Growth per cycle from the liquid density of the precursor

STUDENT: You want the thickness of ZnO deposited in one cycle of diethylzinc and water from the density of liquid diethylzinc. The film contains no liquid and no ethyl groups. Why should that density enter?

LECTURER: It enters through a count. The film thickness follows from the number of zinc atoms added per area, and in this model that number equals the number of diethylzinc molecules that fit side by side on the surface. The liquid density supplies the size of one molecule. So there are two separate problems: from zinc count to thickness, and from liquid density to zinc count.

STUDENT: Then start with the first, and tell me what you assume.

LECTURER: I take a flat surface of area S and a film of uniform composition and density ρ_f. Every cycle begins on an equivalent surface and adds the same number σ of zinc atoms per area. No zinc leaves in the purges or in the water pulse. M_f is the film mass per mole of zinc atoms, and N_A is the Avogadro constant.

After n cycles the film holds nσS zinc atoms. Dividing by N_A gives moles of zinc, and multiplying by M_f gives the film mass:

  mass = nσS M_f/N_A.

Dividing by ρ_f gives the film volume, and dividing by S gives the thickness. The thickness per cycle, h, is that thickness divided by n:

  h = σ v_f,  with v_f = M_f/(ρ_f N_A).   (1)

Here v_f is the film volume that belongs to one zinc atom, including its share of oxygen.

STUDENT: Why do you insist on "per mole of zinc atoms"? I would have used the molar mass of the compound.

LECTURER: For ZnO the two agree, because a formula unit contains one zinc atom. For Al₂O₃ they differ: a formula unit contains two aluminium atoms, so M_f is half the molar mass of Al₂O₃. Equation (1) counts metal atoms, so the mass has to be counted per metal atom as well.

STUDENT: Fine. But diethylzinc reacts with the surface. It doesn't simply lie down there. Where does the chemistry go?

LECTURER: The model uses two surface reactions:

  surface–OH + Zn(C₂H₅)₂ → surface–O–Zn–C₂H₅ + C₂H₆

  surface–O–Zn–C₂H₅ + H₂O → surface–O–Zn–OH + C₂H₆

Add them and cancel the intermediate. One diethylzinc molecule and one water molecule have become one added ZnO unit and two ethane molecules. One molecule therefore delivers one zinc atom, and σ is also the number of diethylzinc molecules bound per area in one cycle.

STUDENT: The first reaction consumes hydroxyl groups. Do you run out of them?

LECTURER: Let η be the number of accessible hydroxyl groups per area before the diethylzinc pulse. The pulse consumes σ of them, and the water pulse creates σ new ones. If the unreacted groups stay accessible, the count at the end is

  η − σ + σ = η.

The next cycle starts with the same supply. Each bound molecule needs one group, so σ cannot exceed η. I now assume that η is at least as large as the number of molecules per area that space permits. Then space sets the limit, and the growth is steric rather than site-limited.

STUDENT: And if η is smaller than that number?

LECTURER: Then σ is at most η, and equation (1) gives h at most η v_f. This lies below the steric value that we are about to derive.

STUDENT: Now the second problem. How do you get the space one molecule needs?

LECTURER: Let M_p be the molar mass of the precursor and ρ_p the density of its liquid. One mole of liquid has volume M_p/ρ_p and contains N_A molecules. The mean volume per molecule is

  v_p = M_p/(ρ_p N_A).   (2)

This is the molecule together with its share of the empty space between molecules.

STUDENT: That is a volume. You need an area, and a volume alone doesn't determine one. A long thin box and a flat plate can have the same volume.

LECTURER: Correct, so a premise about shape is required. I assign each molecule a cube of volume v_p. Its edge is v_p^(1/3), and the area it covers on the surface is one face:

  A_p = v_p^(2/3) = (M_p/(ρ_p N_A))^(2/3).   (3)

The premise says that a molecule claims the same length along the surface as it does perpendicular to it, and that its spacing on the surface equals its mean spacing in the liquid.

STUDENT: Can you get the same number without drawing cubes?

LECTURER: Yes, by counting molecules in a slab. The liquid has 1/v_p molecules per volume. A slab of thickness t therefore contains t/v_p molecules per area, on average. Take the slab to be one molecular spacing thick, t = v_p^(1/3). The count per area becomes

  v_p^(1/3)/v_p = v_p^(−2/3),

which is 1/A_p. The premise about shape is still present. It now sits in the choice of t.

STUDENT: Molecules arrive at random places. They will leave gaps too small for another molecule.

LECTURER: Let θ be the fraction of the surface covered by footprints. The number of molecules per area is then θ/A_p, and h is proportional to θ by equation (1). The estimate is for a full monolayer, θ = 1. This means that the pulse is long enough to saturate the surface and that the molecules can rearrange until the gaps are closed. With θ = 1,

  σ = 1/A_p = (ρ_p N_A/M_p)^(2/3).   (4)

STUDENT: I still object to the footprint. By your own first reaction a bound molecule has lost one ethyl group. You should use the size of what remains.

LECTURER: That would be a different premise about the order of events. Here the monolayer fills with intact molecules, each holding a full footprint A_p. The ethyl groups leave afterwards, and no further diethylzinc enters the space they free. Losing an ethyl group does not remove a zinc atom, so σ stays at the value in (4). If further molecules did enter, σ would exceed 1/A_p, and h would rise in the same proportion.

STUDENT: Then put the two halves together.

LECTURER: Insert (4) into (1):

  h = (M_f/(ρ_f N_A)) (ρ_p N_A/M_p)^(2/3).   (5)

The first factor is a volume per zinc atom. The second is a number of zinc atoms per area. Their product is a length, as it must be.

STUDENT: Let me test it by another route. I take a layer of liquid one molecule thick and convert it into ZnO without changing its area. Do I get the same thickness?

LECTURER: The liquid layer has thickness v_p^(1/3). Conversion replaces the volume v_p of each molecule by the volume v_f of one ZnO unit. At fixed area the thickness changes by the ratio v_f/v_p:

  h = v_p^(1/3) (v_f/v_p) = v_f/v_p^(2/3).

By (2) and the definition of v_f, this is equation (5). Your route uses the same premises and reaches the same result.

STUDENT: The exponents look odd. Why does one density enter with the power 2/3 and the other with the power −1?

LECTURER: The precursor density fixes how many molecules fit on an area, and an area scales as a volume to the power 2/3. The film density fixes the volume filled by a known number of atoms, and that volume is inversely proportional to density. Take the logarithm of (5) and differentiate at fixed molar masses:

  dh/h = (2/3) dρ_p/ρ_p − dρ_f/ρ_f.   (6)

A small relative error in the liquid density reaches h reduced to two thirds. A small relative error in the film density reaches h in full, with the opposite sign.

STUDENT: You have been careful about density, but the cube still bothers me. Suppose I insist on spheres.

LECTURER: Then let the liquid volume per molecule be that of close-packed spheres of diameter D, and let the surface carry one hexagonal layer of the same spheres. In that layer the centres form a lattice of rhombi with side D and angle 60°, one sphere per rhombus. The area per sphere is

  A_hex = D² sin 60° = (√3/2) D².

A sphere of the next layer rests above the centre of a triangle of three touching spheres. The horizontal distance from that centre to each of the three is D/√3. The distance between touching centres is D, so the layer spacing is

  √(D² − D²/3) = √(2/3) D.

The volume per sphere is area times spacing:

  v_p = (√3/2) D² × √(2/3) D = D³/√2.

Solve for the diameter, D = (√2 v_p)^(1/3), and insert it into the area:

  A_hex = (√3/2) 2^(1/3) v_p^(2/3) = 1.091 A_p.   (7)

The power of v_p is unchanged. The sphere model changes the numerical factor, and it multiplies h by A_p/A_hex = 0.9165.

STUDENT: So equation (5) contains a convention about shape, and I can say what another convention would do to it.

LECTURER: Yes. Any shape that is scaled without distortion has an area proportional to v_p^(2/3). The convention sets the factor in front, and the cube sets it to 1.

STUDENT: Now give me numbers for ZnO. You will need the film density.

LECTURER: I take the film to have the density of the wurtzite crystal. The compiled room-temperature lattice constants are a = 3.25 Å and c = 5.207 Å (listed by arXiv:1206.3780). The base of the unit cell is a rhombus with side a and angle 120°, so its area is (√3/2)a². The cell volume is

  V_c = (√3/2) a²c = 47.63 Å³.

The cell contains two ZnO units. The film density is therefore ρ_f = 2M_f/(N_A V_c). With a formula mass of 81.38 amu it is 5.67 g/cm³.

STUDENT: But equation (5) contains M_f/ρ_f. The mass you just used drops out again.

LECTURER: It does:

  v_f = M_f/(ρ_f N_A) = V_c/2 = 23.82 Å³.

The lattice constants determine the volume per zinc atom directly.

STUDENT: And the precursor?

LECTURER: The molecular mass of diethylzinc is 123.5 amu. For the liquid density I use an assumed model value, ρ_p = 1.2 g/cm³. The resulting growth per cycle is therefore the model's, not a measured property of the process. Equations (2) to (4) give, in turn:

  volume per molecule: v_p = 171 Å³

  edge of the cube: v_p^(1/3) = 5.55 Å

  footprint: A_p = 30.8 Å²

  molecules per area: σ = 3.25 nm⁻²

The premise about hydroxyl groups now has a number too: η must be at least 3.25 nm⁻² for this steric estimate to apply.

STUDENT: Then the thickness is the product of σ and v_f.

LECTURER: Yes:

  h = σ v_f = 0.773 Å per cycle.

STUDENT: That cannot be a layer of ZnO. Along the c axis, the crystal repeats after c and has two zinc layers in that length. One layer needs c/2, which is 2.60 Å.

LECTURER: The number h is film volume added per area, so it is a mean thickness. It doesn't have to equal a layer spacing. Your comparison gives the fraction of a crystal layer deposited per cycle:

  h/(c/2) = 0.297.

We can check this by counting atoms. A zinc layer perpendicular to the c axis has one zinc atom per area (√3/2)a², which is 10.9 nm⁻². The monolayer of diethylzinc supplies 3.25 nm⁻². The ratio of these two densities is again 0.297. The precursor molecules occupy more area than the zinc atoms they leave behind, so one cycle supplies less than one crystal layer.

STUDENT: How much of the answer depends on your assumed density and on your cubes?

LECTURER: Raise ρ_p by 10 percent and keep everything else fixed. By (5), h is multiplied by the density ratio to the power 2/3, so it rises by 6.6 percent. Replace the cubes by the close-packed spheres of (7), with the original ρ_p, and h becomes 0.709 Å. With the cubic footprint, a full monolayer and the assumed liquid density, the growth per cycle is 0.773 Å.

The plot below shows h against the liquid density ρ_p for both footprints, with a full monolayer, a precursor mass of 123.5 amu and a film volume per zinc atom of 23.82 Å³ held fixed. Both curves rise with ρ_p, but less than in proportion to it. The curve for spheres lies below the curve for cubes by the same factor, 0.9165, at every density.

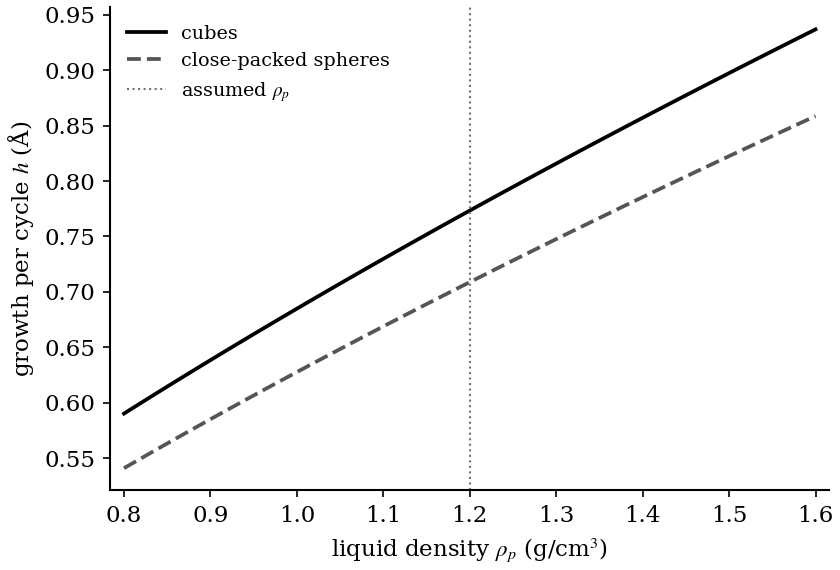

